WAGNER–SCHOTTKY ACTIVITY CURVE FOR ANTISITE DISORDER IN B2 AgMg

1. Statement

Let A = Ag and B = Mg in a B2 crystal of composition A(1/2 − d)B(1/2 + d), so that d > 0 means excess Mg. The crystal has two sublattices with equally many sites, one for Ag and one for Mg. The model assumes that every site is filled, that antisite atoms are the only defects, and that they do not interact.

Symbols:
• u = y_BA is the fraction of Ag sites occupied by Mg.
• v = y_AB is the fraction of Mg sites occupied by Ag.
• G_exch is the free energy, without configurational entropy, of exchanging one Ag and one Mg atom between their proper sublattices.
• K = exp(−G_exch/2kT), with k the Boltzmann constant.
• a_B = exp[(μ_B − μ_B°)/kT] is the activity of Mg, where μ_B° does not depend on composition.
• a_B0 is the activity of Mg at d = 0, at the same temperature and pressure as a_B.

For |d| ≪ 1 and K ≪ 1,

u − v = 2d, u v = K²,

L ≡ ln(a_B/a_B0) = (1/2) arcsinh(d/K). (1)

The thermodynamic factor Φ = ∂ln a_B/∂ln x_B, with x_B = 1/2 + d, is to leading order

Φ = 1/[4√(d² + K²)]. (2)

It has its maximum 1/(4K) at stoichiometry and falls to half of that at |d| = K√3.

Response rule. L depends on d and K through the single ratio x = d/K. For x > 0,

dL/d ln x = r(x) = x/[2√(1 + x²)], 0 < r < 1/2. (3)

A change that raises x therefore raises L, by less than half the change of ln x.

2. Proof

Free energy. Let each sublattice have N sites, and let U = Nu and V = Nv be the numbers of antisite atoms. With random mixing on each sublattice,

G = N g₀ + U g₁ + V g₂ + kT [U ln(U/N) + (N − U) ln(1 − U/N) + V ln(V/N) + (N − V) ln(1 − V/N)].

Here g₀ belongs to one ordered Ag–Mg pair of sites, g₁ and g₂ belong to the two kinds of antisite, and g₁ + g₂ = G_exch.

Composition. The crystal holds N − V + U atoms of Mg on 2N sites. Hence x_B = 1/2 + (u − v)/2, and u − v = 2d.

Equilibrium. At fixed composition and fixed N, U and V can change only together. Setting the derivative of G along this direction to zero gives

u v/[(1 − u)(1 − v)] = exp(−G_exch/kT) = K². (4)

The mixing terms are strictly convex, so this stationary point is the minimum. At d = 0 it gives u = v = K/(1 + K).

Chemical potentials. Replacing one Ag atom by Mg on an Ag site raises U by one at fixed N and V:

μ_B − μ_A = g₁ + kT ln[u/(1 − u)].

Adding one Ag and one Mg atom on their proper sites raises N by one at fixed U and V:

μ_A + μ_B = g₀ + kT [ln(1 − u) + ln(1 − v)].

Since G is stationary with respect to internal exchange, these paths give the equilibrium chemical potentials. Half the sum of the two lines is

μ_B = (g₀ + g₁)/2 + (kT/2) ln[u(1 − v)].

Subtracting the value at d = 0 gives the activity for any degree of disorder within the model:

L_full = (1/2) ln[u(1 − v)(1 + K)²/K]. (5)

The fractions in (5) follow from (4). With s = (u + v)/2, u = s + d and v = s − d, equation (4) is quadratic in s, and its physical root is

s = [−K² + √(K² + d²(1 − K²)²)]/(1 − K²).

Dilute limit. When u, v and K are small, the factors 1 − u, 1 − v and 1 + K tend to 1. Then u v = K² and u − v = 2d give

u = d + √(d² + K²) = K exp[arcsinh(d/K)],

while (5) becomes L = (1/2) ln(u/K). Together these are equation (1).

Thermodynamic factor. From (1), ∂L/∂d = 1/[2√(d² + K²)]. Multiplication by x_B, which tends to 1/2, gives (2). At d = 0 the value can also be found without the dilute limit. Exchanging u and v in (4) corresponds to reversing d, so u + v is even in d. Hence du/dd = 1 and dv/dd = −1 at d = 0, and (5) gives

Φ_full(0) = (1 + K)²/(4K), (6)

which tends to 1/(4K) for K ≪ 1.

Response rule. Differentiating (1/2) arcsinh x with respect to ln x gives (3). The slope r grows with x, so L is a convex function of ln x. If r₀ is the slope at the starting point, every finite change obeys

ΔL > r₀ Δln x. (7)

For an increase of x, ΔL also lies below (1/2) Δln x. For a decrease, it lies below zero.

3. Question of response

A Mg-rich model crystal has d = 0.01 at 800 K. Its exchange free energy is assumed to be 0.8 eV, independent of temperature. One condition is changed at a time:

(a) the temperature is raised to 900 K;
(b) the exchange free energy is raised to an assumed 0.9 eV;
(c) a pressure of 2 GPa is applied, starting from zero pressure;
(d) the Mg excess is doubled to d = 0.02;
(e) the excess is reversed to d = −0.01.

In which direction, and by how much, does L change? How does change (a) affect the thermodynamic factor?

For (c), the exchange volume V_exch = ∂G_exch/∂P is needed. It is assumed to be constant and equal to 0.1 of the B2 cell volume. The compiled AgMg lattice constant of 3.311 Å (原子与分子物理学报, 2020) then gives V_exch = 3.63 Å³.

4. Answer by reasoning

For d > 0 the rule needs only the change of

ln x = ln d + G_exch/(2kT).

(a) Heating lowers G_exch/(2kT), so x and L fall. The antisite fraction of the stoichiometric reference grows in proportion to K. In the Mg-rich crystal u grows by a smaller factor, because u/K = x + √(x² + 1) falls with x. The activity ratio √(u/K) therefore moves towards 1.

(b) A higher exchange free energy lowers K, so L rises. The reference loses antisites by a larger factor than the Mg-rich crystal loses its Mg antisites.

(c) With a positive exchange volume, pressure adds P V_exch to G_exch. The effect has the same sign as (b).

(d) Doubling d doubles x, just as halving K at fixed d would. L rises by less than (1/2) ln 2, so the activity ratio grows by a factor below √2.

(e) Equation (1) is odd in d. L changes sign and keeps its magnitude, so ΔL = −2L. It also follows that on the Ag-rich side changes (a), (b) and (c) shift L in the opposite direction.

For the thermodynamic factor, the peak 1/(4K) falls on heating by the full factor by which K grows. Away from stoichiometry, d² in (2) does not change with temperature, so the relative fall is smaller.

5. Answer by calculation

Starting point. The model gives K = 0.00302, x = 3.31 and L = 0.956. The Mg activity is thus 2.60 times its stoichiometric value. The dilute antisite fractions are u = 0.0204 and v = 4.46 × 10⁻⁴. The starting slope is r₀ = 0.479.

In the table, the tangent value is r₀ Δln x from (7), ΔL comes from (1), and the last column comes from (5).

Change | Δln x | tangent value | ΔL | ΔL_full
(a) heating | −0.645 | −0.309 | −0.296 | −0.295
(b) higher G_exch | 0.725 | 0.347 | 0.354 | 0.353
(c) pressure | 0.329 | 0.157 | 0.159 | 0.158
(d) doubled excess | 0.693 | 0.332 | 0.338 | 0.339
(e) reversed excess | – | – | −1.91 | −1.93

The signs agree with the reasoning, in the dilute formula and in the full model alike. In rows (a) to (d), ΔL lies above the tangent value, as convexity requires.

Heating brings L closer to zero on both sides of stoichiometry, and a higher exchange free energy moves it further away, while all the curves cross at d = 0. They show L from equation (1) against d for the starting condition (800 K, G_exch = 0.8 eV), for 900 K at the same G_exch, and for G_exch = 0.9 eV at 800 K. The vertical line marks the starting excess d = 0.01.

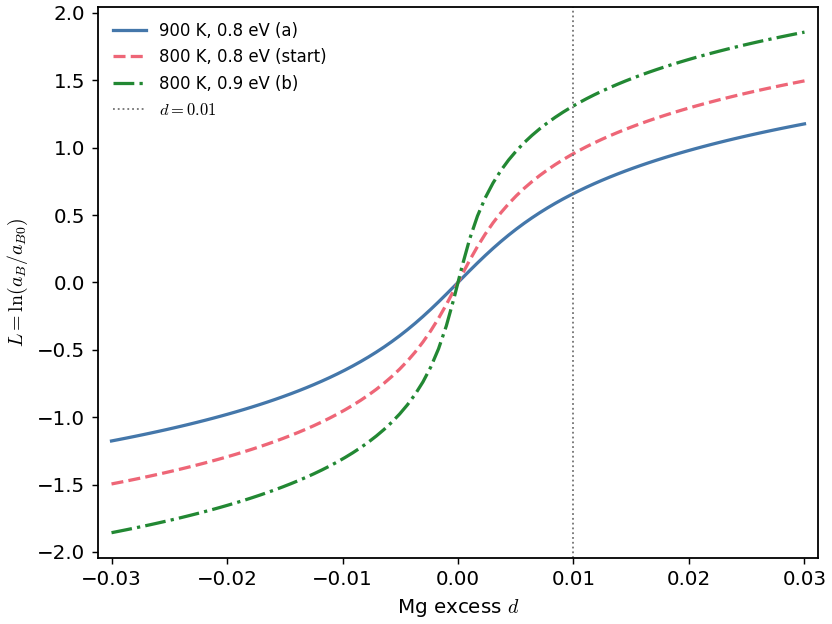

As factors on the activity ratio a_B/a_B0, the five changes are:
(a) 0.744
(b) 1.43
(c) 1.17
(d) 1.40
(e) 0.148

In (a), (b) and (c) the reference a_B0 belongs to the changed condition. These factors therefore describe the activity relative to the stoichiometric crystal, and they do not give the change of a_B itself.

Thermodynamic factor. Heating from 800 K to 900 K lowers the stoichiometric peak 1/(4K) from 82.8 to 43.4, a factor of 0.525. Equation (6) gives 83.3 and 43.9. At d = 0.01, equation (2) gives a fall from 23.9 to 21.7, a factor of 0.905. Heating thus lowers the peak more strongly than the flank, and the half-height position K√3 moves outward from |d| = 0.00523 to 0.00997.